\section*{Thermal bias from displaced anchor centroids}

\subsection*{1. Model and conventions}

A silicon proof mass and its silicon sense electrodes stand on one borosilicate glass substrate, to which their anchors are bonded anodically. The sense axis is $x$ and is horizontal. Coordinates are measured in the substrate frame, from an origin fixed to a point of the glass. The case has steady acceleration $a$, positive along $+x$.

Premises:
\begin{enumerate}
\item The temperature is uniform and changes from $T_0$ to $T_0+\Delta T$. The glass expands uniformly, without bending, and the structure does not alter its expansion.
\item The linear expansion coefficients $\alpha_g$ (glass) and $\alpha_s$ (silicon) are constant over the interval and refer to lengths at $T_0$.
\item Each anchor is a point that follows the glass. Mass, electrodes and connecting arms are rigid apart from thermal expansion. The mass translates along $x$ without rotation.
\item The suspension consists of linear springs with constant stiffnesses $k_i$ along $x$.
\item The electrodes form parallel-plate capacitors in vacuum, with fringe fields left out. At $T_0$ all gaps equal $g$, and the total areas on the two sides of the differential capacitor are equal. Overlap areas change with temperature by a common factor.
\item At $T_0$ and $a=0$ the spring forces sum to zero and the output is zero.
\end{enumerate}

Define
\begin{equation}
\Delta\alpha=\alpha_g-\alpha_s,\qquad
\theta=\Delta\alpha\,\Delta T,\qquad
\eta=\alpha_s\Delta T .
\label{eq:def}
\end{equation}
A glass point at $X$ moves to $X(1+\eta+\theta)$, because $\alpha_g\Delta T=\eta+\theta$. A free silicon length $L$ becomes $L(1+\eta)$.

``First order'' means linear when $\Delta T$ and $a$ are scaled by one common small factor. Bias means the indicated acceleration at $a=0$.

\subsection*{2. Where the springs put the mass}

Spring $i$ runs from an anchor at $s_i$ to an attachment point on the mass at $p_i$, both coordinates taken at $T_0$. Cooling after bonding may leave it with an extension $e_i^0$ at $T_0$. Premise 6 then reads
\begin{equation}
\sum_i k_i e_i^0=0 .
\label{eq:pre}
\end{equation}

A point of the mass at $X$ moves to $X(1+\eta)+U$. The first term is free expansion about the origin, and $U$ is the translation still to be found. The unstrained distance from anchor to attachment is $p_i-s_i-e_i^0$ at $T_0$, and it grows by the factor $1+\eta$. The extension at the new temperature is the actual distance minus the unstrained distance:
\begin{eqnarray}
e_i&=&\left[p_i(1+\eta)+U\right]-s_i(1+\eta+\theta)
-(p_i-s_i-e_i^0)(1+\eta)\nonumber\\
&=&U-s_i\theta+e_i^0(1+\eta).
\label{eq:ext}
\end{eqnarray}
The attachment coordinate $p_i$ has dropped out: silicon between anchor and mass expands together with the mass.

Let
\begin{equation}
K=\sum_i k_i,\qquad
\bar s=\frac{1}{K}\sum_i k_i s_i .
\label{eq:sbar}
\end{equation}
Multiply (\ref{eq:ext}) by $-k_i$ and sum. The built-in extensions cancel by (\ref{eq:pre}), and the total spring force on the mass is
\begin{equation}
F_s=-K\,(U-\bar s\,\theta).
\label{eq:fs}
\end{equation}
The springs therefore pull the mass towards $U=\bar s\theta$. The effective anchor point of the mass is the stiffness-weighted centroid $\bar s$.

\subsection*{3. What the electrodes read}

Electrode element $j$ has overlap area $A_j$ and an anchor at $q_j$. Its face is at $f_j$, and the opposite face of the mass is at $r_j$. Put $\sigma_j=+1$ if $f_j>r_j$ and $\sigma_j=-1$ if $f_j<r_j$, so that $\sigma_j(f_j-r_j)=g$. Equal total areas mean
\begin{equation}
\sum_j\sigma_jA_j=0,\qquad \sum_jA_j=A,
\label{eq:areas}
\end{equation}
where $A$ is the total area of both sides together.

The anchor follows the glass, and the arm from anchor to face expands as silicon. The electrode face moves to
\begin{equation}
q_j(1+\eta+\theta)+(f_j-q_j)(1+\eta)=f_j(1+\eta)+q_j\theta ,
\end{equation}
while the opposite face moves to $r_j(1+\eta)+U$. The gap becomes
\begin{equation}
g_j=g(1+\eta)-\sigma_j\,(U-q_j\theta).
\label{eq:gap}
\end{equation}

Let $C_+$ and $C_-$ be the summed capacitances of the elements with $\sigma_j=+1$ and $\sigma_j=-1$. The readout forms
\begin{equation}
S=\frac{C_+-C_-}{C_++C_-}
=\frac{\sum_j\sigma_jA_j/g_j}{\sum_jA_j/g_j}.
\label{eq:S}
\end{equation}
A common factor in the areas cancels in this ratio. To first order,
\begin{equation}
\frac{g}{g_j}=1-\eta+\sigma_j\frac{U-q_j\theta}{g}.
\end{equation}
In the numerator of (\ref{eq:S}) the terms $1-\eta$ cancel by (\ref{eq:areas}), and $\sigma_j^2=1$ leaves $\sum_jA_j(U-q_j\theta)/g$. Since this is already of first order, the denominator enters through its zeroth-order value $A$. Hence
\begin{equation}
S=\frac{y}{g},\qquad y=U-\bar q\,\theta,\qquad
\bar q=\frac{1}{A}\sum_jA_jq_j .
\label{eq:y}
\end{equation}
The effective anchor point of the electrodes is the area-weighted centroid $\bar q$. The common gap expansion $\eta$ gives no first-order output.

\subsection*{4. Electrostatic force of the readout}

Let every electrode element have a voltage of fixed magnitude $V$ relative to the mass. At fixed voltage the force on the mass is $(V^2/2)\,\partial(C_++C_-)/\partial U$. From (\ref{eq:gap}), $\partial g_j/\partial U=-\sigma_j$, so
\begin{equation}
F_e=\frac{\varepsilon_0V^2}{2}\sum_j\frac{\sigma_jA_j}{g_j^2}.
\end{equation}
To first order $g^2/g_j^2=1-2\eta+2\sigma_j(U-q_j\theta)/g$. The terms without $\sigma_j$ again cancel in the sum, which leaves
\begin{equation}
F_e=k_e\,y,\qquad k_e=\frac{\varepsilon_0AV^2}{g^3}.
\label{eq:fe}
\end{equation}
A common first-order change of the areas multiplies a quantity that is already of first order, so it does not alter (\ref{eq:fe}) at this order. The electrostatic force is zero at the readout null $y=0$, whereas the spring force is zero at $U=\bar s\theta$. The distance between these two positions produces the bias.

\subsection*{5. Bias}

Define the signed anchor separation and the mechanical angular frequency by
\begin{equation}
l=\bar q-\bar s,\qquad \omega_0^2=\frac{K}{m},
\label{eq:l}
\end{equation}
with $m$ the proof mass. Then $U-\bar s\theta=y+l\theta$. In steady state the mass shares the acceleration of the case. With an additional feedback force $F$ on the mass, Newton's second law is
\begin{equation}
-K(y+l\theta)+k_e y+F=ma .
\label{eq:newton}
\end{equation}

\textbf{Open loop.} Set $F=0$ and let $K>k_e$, so that the equilibrium is stable. Then
\begin{equation}
y=-\frac{ma+Kl\theta}{K-k_e}.
\end{equation}
Without mismatch the displacement is $y=-ma/(K-k_e)$. The scale factor set at $T_0$ therefore converts a displacement into the indicated acceleration
\begin{equation}
a_{\mathrm{ind}}=-\frac{K-k_e}{m}\,y=a+\omega_0^2\,l\,\theta .
\label{eq:open}
\end{equation}

\textbf{Force balance.} The loop adjusts $F$ until $S=0$, which is $y=0$ to first order. Equation (\ref{eq:newton}) gives $F=ma+Kl\theta$. The indicated acceleration is the feedback force per unit mass:
\begin{equation}
a_{\mathrm{ind}}=\frac{F}{m}=a+\omega_0^2\,l\,\theta .
\label{eq:closed}
\end{equation}

Both modes have the same bias,
\begin{equation}
b=\omega_0^2\,l\,\Delta\alpha\,\Delta T,\qquad
|b|=\omega_0^2\,|l\,\Delta\alpha\,\Delta T| .
\label{eq:bias}
\end{equation}
The frequency here is the mechanical one, $\sqrt{K/m}$, and not the electrostatically softened $\sqrt{(K-k_e)/m}$. Softening enlarges the open-loop displacement caused by mismatch and that caused by acceleration by the same factor, so it cancels in the indicated acceleration.

Moving the origin by a distance $X_0$ changes $\bar q$ and $\bar s$ by the same amount. The separation $l$, and with it $b$, is independent of the choice of origin.

\subsection*{6. Order of the cancellation}

If $\bar q=\bar s$, then $l=0$ and the first-order bias vanishes. The individual anchors need not coincide; the two weighted centroids must.

The second-order remainder follows for open-loop readout with $a=0$ and $k_e=0$. Equation (\ref{eq:fs}) then gives $U=\bar s\theta$. With $d_j=q_j-\bar s$ the gaps are
\begin{equation}
g_j=g(1+\eta)+\sigma_jd_j\theta,\qquad \sum_jA_jd_j=0 .
\end{equation}
Expand $g/g_j$ to second order:
\begin{equation}
\frac{g}{g_j}=1-\eta+\eta^2-\sigma_j(1-2\eta)\frac{d_j\theta}{g}
+\frac{d_j^2\theta^2}{g^2}.
\end{equation}
Multiply by $\sigma_jA_j$ and sum. The terms in $\eta$ alone cancel by equality of the areas, and the terms linear in $d_j$ cancel by coincidence of the centroids. The quadratic term remains:
\begin{equation}
S=\frac{\theta^2}{Ag^2}\sum_j\sigma_jA_jd_j^2
\quad\mbox{to second order.}
\label{eq:second}
\end{equation}
This term also vanishes if the area-weighted mean of $d_j^2$ is the same on both sides of the differential capacitor.

\subsection*{7. Numerical illustration}

Take a force-balanced silicon structure on glass with $T_0=$ 293 K and $\Delta T=$ 20 K. The compiled linear expansion of silicon is 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). The model borosilicate glass has an assumed expansion of 3.0 ppm/K. The mismatch is $\Delta\alpha=$ 0.400 ppm/K.

The proof mass is 0.012 mg. Two springs hold it: one of 3 N/m anchored at $x=$ 100 $\mu$m, and one of 1 N/m anchored at $x=$ 500 $\mu$m. Two electrode elements of equal area, with gaps of 2 $\mu$m, are anchored at 260 $\mu$m ($\sigma=+1$) and 340 $\mu$m ($\sigma=-1$).

\begin{enumerate}
\item Equation (\ref{eq:sbar}) gives $\bar s=$ 200 $\mu$m, and (\ref{eq:y}) gives $\bar q=$ 300 $\mu$m. Hence $l=$ 100 $\mu$m.
\item The total stiffness is 4 N/m, so the mechanical frequency $\omega_0/2\pi$ is 2.91 kHz.
\item The readout null and the spring equilibrium are separated by $l\theta=$ 0.800 nm.
\item Equation (\ref{eq:bias}) gives the bias $b=$ 0.267 m/s$^2$. It is positive because $l$ and $\Delta\alpha$ are both positive.
\end{enumerate}

For a bias limit of 0.01 m/s$^2$ over the same temperature change, (\ref{eq:bias}) allows a centroid separation of at most 3.75 $\mu$m. These results belong to the model, since they rest on the assumed expansion of the glass.

How strongly does the allowed centroid separation depend on the assumed expansion of the glass? The plot shows the largest allowed $|l|$ against $\alpha_g$ for the bias limit of 0.01 m/s$^2$, with $\Delta T=$ 20 K, $\alpha_s=$ 2.6 ppm/K and the mechanical frequency of the example held fixed. The allowance rises steeply as $\alpha_g$ approaches $\alpha_s$ and shrinks as the mismatch grows, passing through 3.75 $\mu$m at the assumed expansion.

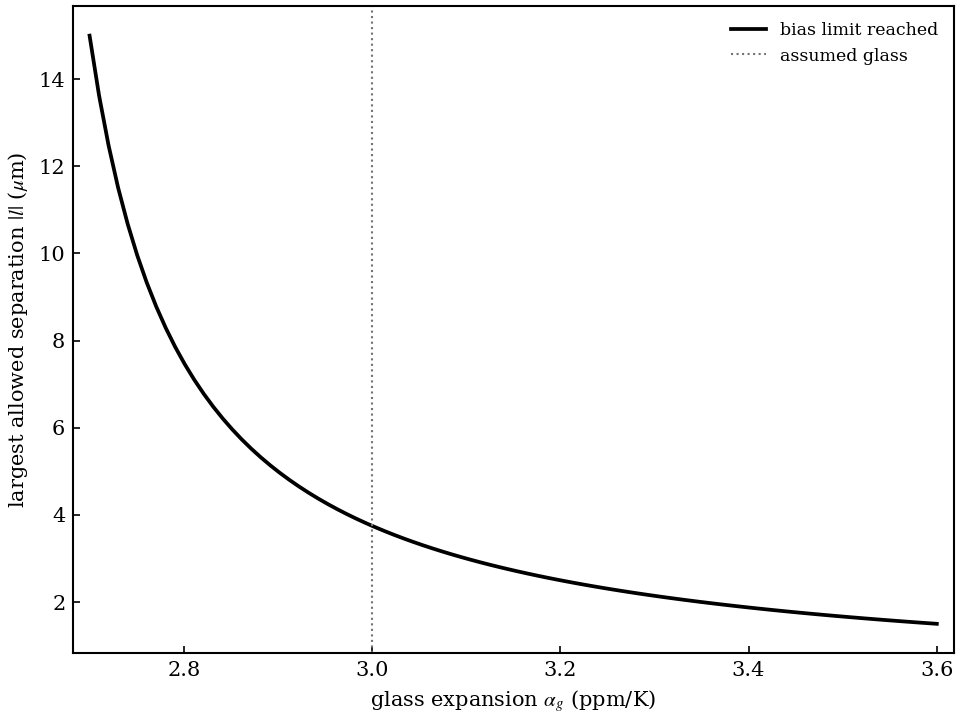

Moving both electrode anchors by $-l$, with all gaps kept at $g$, makes the centroids coincide and removes the first-order bias. In this layout the two values of $d_j$ are then equal and opposite, so the second-order output (\ref{eq:second}) vanishes as well.